An Arrhenius fit turns a current $J(T)$ into an energy, $E=-d\ln J/d\beta$, with $\beta=1/kT$. Suppose two currents flow in parallel, $J=J_1+J_2$, with separate slopes $E_1>E_2$. Differentiating the sum gives

$$E=fE_1+(1-f)E_2,\qquad f=J_1/J.$$

The fit therefore returns a mean weighted by current. Since $\ln(J_1/J_2)$ changes with $\beta$ at the rate $-(E_1-E_2)$, the weight obeys $df/dT=f(1-f)(E_1-E_2)/kT^2$. If $E_1$ and $E_2$ hardly drift, the changeover is steepest near $f=\tfrac12$, where

$$\frac{dE}{dT}\approx\frac{(E_1-E_2)^2}{4kT^2}.$$

The separation of the two slopes thus fixes how fast the fit switches between them. A modelled silicon photodiode at 0.5 V reverse bias, without surface leakage, provides a test.

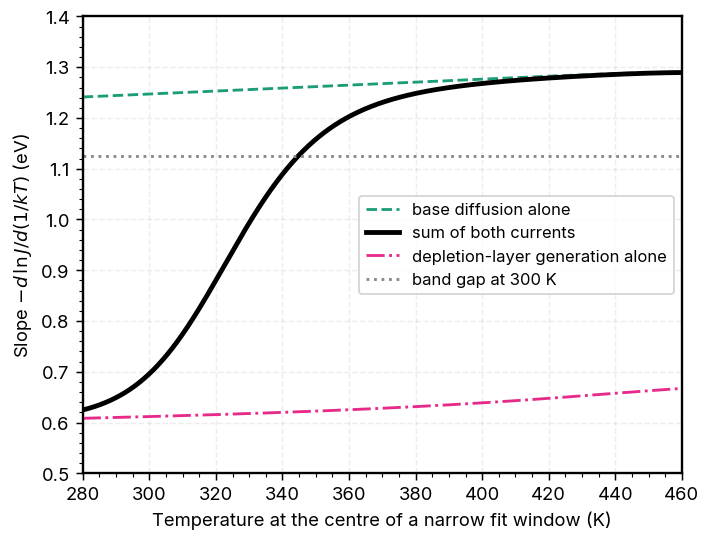

The black curve is midway between the dashed and dash-dotted ones near 325 K, so the two currents are equal there. The outer curves are about 0.64 eV apart, which predicts

$$\frac{0.64^2}{4(8.617\times10^{-5})(325)^2}\approx0.011\ \text{eV/K},$$

or about 0.22 eV over 20 K. Read the black curve at 315 K and 335 K: its rise agrees, although no current was used in the prediction.

The window's centre therefore sets the mixture being measured. Move it to where black meets the dotted line. The fit now returns silicon's room-temperature gap, yet neither current has that slope. The heights there give $f\approx(1.125-0.62)/0.64\approx0.8$: four fifths diffusion, one fifth generation.

The window's width sets the blurring. A slope taken between two end points is the average of the local slope over $1/kT$, so a window spanning the black rise merges different mixtures into one energy. To isolate diffusion, place the whole window where black has joined the dashed curve.